\section*{Smoothing rate of a rippled oxidation front}

\textbf{Lecturer.} Let $z$ run from the outer oxide surface, $z=0$, into the silicon, and let $y$ run along the surface. The oxidant concentration $C$ is fixed at $C_s$ on the outer surface. Oxidant moves through the oxide by diffusion alone, with diffusivity $D$, and its field is steady at each instant. The interface consumes $kC$ molecules per area and time, and a unit volume of silicon takes up $N$ molecules. ``Stress-free'' means here that $D$, $k$ and $C_s$ are constants that the shape of the interface does not change.

\subsection*{Problem 1: the flat front}

\textbf{Lecturer.} The interface is flat and lies at $z=x$. Find the concentration gradient and the speed $v$ at which the silicon recedes.

\textbf{Student.} Steady diffusion in one dimension gives $C''=0$, so the profile is a straight line, $C_0=C_s-Gz$. The flux $DG$ that arrives must equal the consumption:
\begin{equation}
DG=k(C_s-Gx)\quad\Rightarrow\quad G=\frac{kC_s}{D+kx}.
\end{equation}
Dividing the flux by $N$ gives the speed,
\begin{equation}
v=\frac{DG}{N}=\frac{kDC_s}{N(D+kx)}.
\label{eq:v}
\end{equation}
But then smoothing looks trivial. A hollow in the silicon sits under thicker oxide, so I differentiate $v$ with respect to $x$ and I am done.

\textbf{Lecturer.} That derivative is
\begin{equation}
-\frac{dv}{dx}=\frac{vk}{D+kx}.
\label{eq:planar}
\end{equation}
It treats each point as part of a flat front of its own and leaves out diffusion along $y$. Keep it as a check on the long-wave limit.

\subsection*{Problem 2: the concentration under a ripple}

\textbf{Lecturer.} Now put the interface at
\begin{equation}
Z(y)=x+\eta\cos qy,\qquad |\eta|q\ll1,\quad |\eta|\ll x,
\end{equation}
while the outer surface is flat at this instant. Find $C$ to first order in $\eta$.

\textbf{Student.} The interface is tilted, so the flux must be taken along its normal. Doesn't that spoil the simple boundary condition?

\textbf{Lecturer.} Write it out. With the unit normal pointing into the silicon,
\begin{equation}
\mathbf n\cdot\nabla C=\frac{\partial_zC+\eta q\sin(qy)\,\partial_yC}{\sqrt{1+\eta^2q^2\sin^2qy}}.
\end{equation}
The flat solution does not depend on $y$, so $\partial_yC$ is itself of first order. Its product with the slope is of second order, and so is the correction from the square root. To first order the condition is $-D\,\partial_zC=kC$ at $z=Z$.

\textbf{Student.} Then I add $C_1=f(z)\cos qy$ to the straight line. Laplace's equation gives $f''=q^2f$, and the fixed surface concentration gives $f(0)=0$. Hence
\begin{equation}
C=C_s-Gz+A\sinh(qz)\cos qy.
\end{equation}
At the interface the first-order terms are
\begin{equation}
-DAq\cosh qx=k\left(-G\eta+A\sinh qx\right),
\end{equation}
and therefore
\begin{equation}
A=\frac{kG\eta}{k\sinh qx+Dq\cosh qx}.
\label{eq:A}
\end{equation}

\subsection*{Problem 3: the damping rate}

\textbf{Lecturer.} Define $s$ by $d\eta/dt=-s\eta$ and find it.

\textbf{Student.} I object to the minus sign. For $\eta>0$ your $A$ is positive, so the added field brings more oxidant to the hollow at $\cos qy=1$. The hollow should deepen.

\textbf{Lecturer.} Two terms compete there. The hollow reaches further down the straight-line profile, which costs $G\eta$, and the added field returns $A\sinh qx$. By \eqref{eq:A} the returned fraction is
\begin{equation}
\frac{A\sinh qx}{G\eta}=\frac{k\sinh qx}{k\sinh qx+Dq\cosh qx}<1.
\end{equation}
The hollow is left with less oxidant than the mean.

\textbf{Student.} So the amplitude of the interface concentration is
\begin{equation}
-G\eta+A\sinh qx=-G\eta\,\frac{Dq\coth qx}{k+Dq\coth qx}.
\end{equation}
The local speed is $kC/N$. Its direction differs from $z$ by the slope angle, which changes the speed along $z$ in second order. I multiply by $k/N$ and use $DG/N=v$:
\begin{equation}
\boxed{\,s=\frac{v\,k\,q\coth qx}{k+Dq\coth qx}\,}
\label{eq:s}
\end{equation}

\textbf{Lecturer.} Here $v$ is the recession speed of the silicon, not the growth speed of the oxide thickness, because $\eta$ is a displacement of the silicon boundary.

\subsection*{Problem 4: which step sets the rate?}

\textbf{Lecturer.} Rewrite \eqref{eq:s} as a sum of lengths, find its bounds, and state when diffusion controls the smoothing.

\textbf{Student.} I divide $v$ by $s$:
\begin{equation}
\frac{v}{s}=\frac{D}{k}+\frac{\tanh qx}{q}.
\label{eq:L}
\end{equation}
The first length belongs to the reaction and the second to diffusion. If the first is much smaller than the second,
\begin{equation}
s\to v\,q\coth qx.
\label{eq:diff}
\end{equation}
Surely that is the familiar condition $D/k\ll x$ for a diffusion-controlled flat front.

\textbf{Lecturer.} Compare the lengths. For $u>0$,
\begin{equation}
\tanh u=\int_0^u\frac{dw}{\cosh^2w}<u,
\end{equation}
so $\tanh(qx)/q<x$. The ripple therefore sets the stricter condition, $D/k\ll\tanh(qx)/q$. For $qx\gg1$ it becomes $qD/k\ll1$, in which the oxide thickness no longer appears.

\textbf{Student.} The same inequality bounds the rate:
\begin{equation}
\frac{v}{x+D/k}<s<\frac{vk}{D}.
\label{eq:bounds}
\end{equation}
The lower bound is the limit $q\to0$, and it equals \eqref{eq:planar}. So my first guess was the long-wave limit.

\textbf{Lecturer.} And the upper bound is the limit $q\to\infty$. There the added field returns a vanishing fraction of the lost oxidant, and the interface samples the unperturbed straight-line profile.

The plot below shows $sx/v$ from \eqref{eq:L} against $qx$ for three fixed values of $D/(kx)$, together with the diffusion limit \eqref{eq:diff}. Each of the three curves rises from its long-wave bound towards its upper bound $kx/D$. Even for $D/(kx)=1/100$, where the flat front is diffusion-controlled, the rate falls well below the diffusion limit once the ripple is short enough.

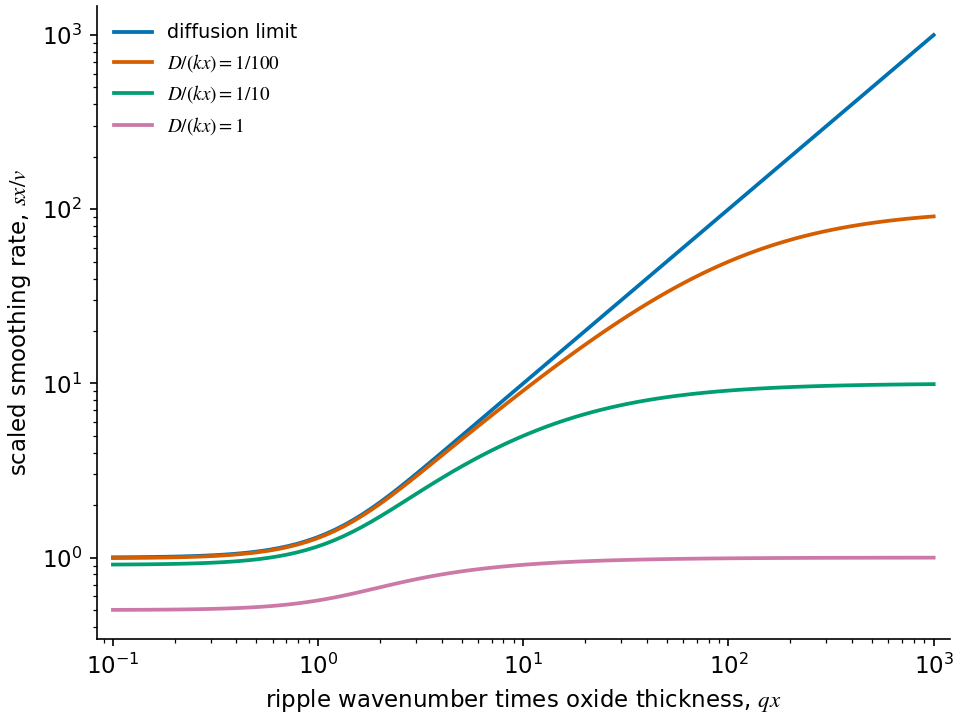

\subsection*{Problem 5: a rough sidewall}

\textbf{Lecturer.} A silicon sidewall carries a ripple of wavelength 50 nm under 20 nm of dry oxide at 1000 $^\circ$C. Treat the wall as flat apart from the ripple, and its outer oxide surface as flat. For this model take an assumed reaction length $D/k=$ 80 nm and an assumed silicon recession speed $v=$ 0.007 nm/s. Find the smoothing rate.

\textbf{Student.} Where does the temperature enter?

\textbf{Lecturer.} Through $D/k$ and $v$, which are assigned to that temperature by assumption. The answer is thus a property of the model.

\textbf{Student.} With $q=2\pi/\lambda$ I get $q=$ 0.126 nm$^{-1}$ and $qx=$ 2.51. The diffusion length in \eqref{eq:L} is
\begin{equation}
\frac{\tanh qx}{q}=\text{7.85 nm}.
\end{equation}
Adding the reaction length gives
\begin{equation}
\frac{v}{s}=\text{87.9 nm},\qquad
s=\text{0.0000797 s}^{-1}.
\end{equation}
I would have used \eqref{eq:diff}, since oxidant has to diffuse through the oxide anyway.

\textbf{Lecturer.} That formula would give a rate larger by the factor
\begin{equation}
1+\frac{D}{k}\,q\coth qx=\text{11.2}.
\end{equation}
The reaction length is the larger term in \eqref{eq:L} here, so diffusion does not control this ripple.

\textbf{Student.} Would a different wavelength smooth much faster?

\textbf{Lecturer.} Use \eqref{eq:bounds}. At this thickness and speed, $s/v$ lies between 0.0100 and 0.0125 nm$^{-1}$ for every wavelength within the small-ripple premises. Your ripple has $s/v=$ 0.0114 nm$^{-1}$.

\textbf{Student.} Then consuming 87.9 nm of silicon reduces the amplitude by a factor $e$.

\textbf{Lecturer.} That would require $s/v$ to stay constant. The oxide thickens as silicon is consumed, and $\tanh(qx)/q$ grows with $x$. With $D/k$ fixed and the outer surface still flat, \eqref{eq:L} then makes $s/v$ fall, so a reduction by $e$ consumes more silicon than that. What you have computed is the rate at the instant when the oxide is 20 nm thick.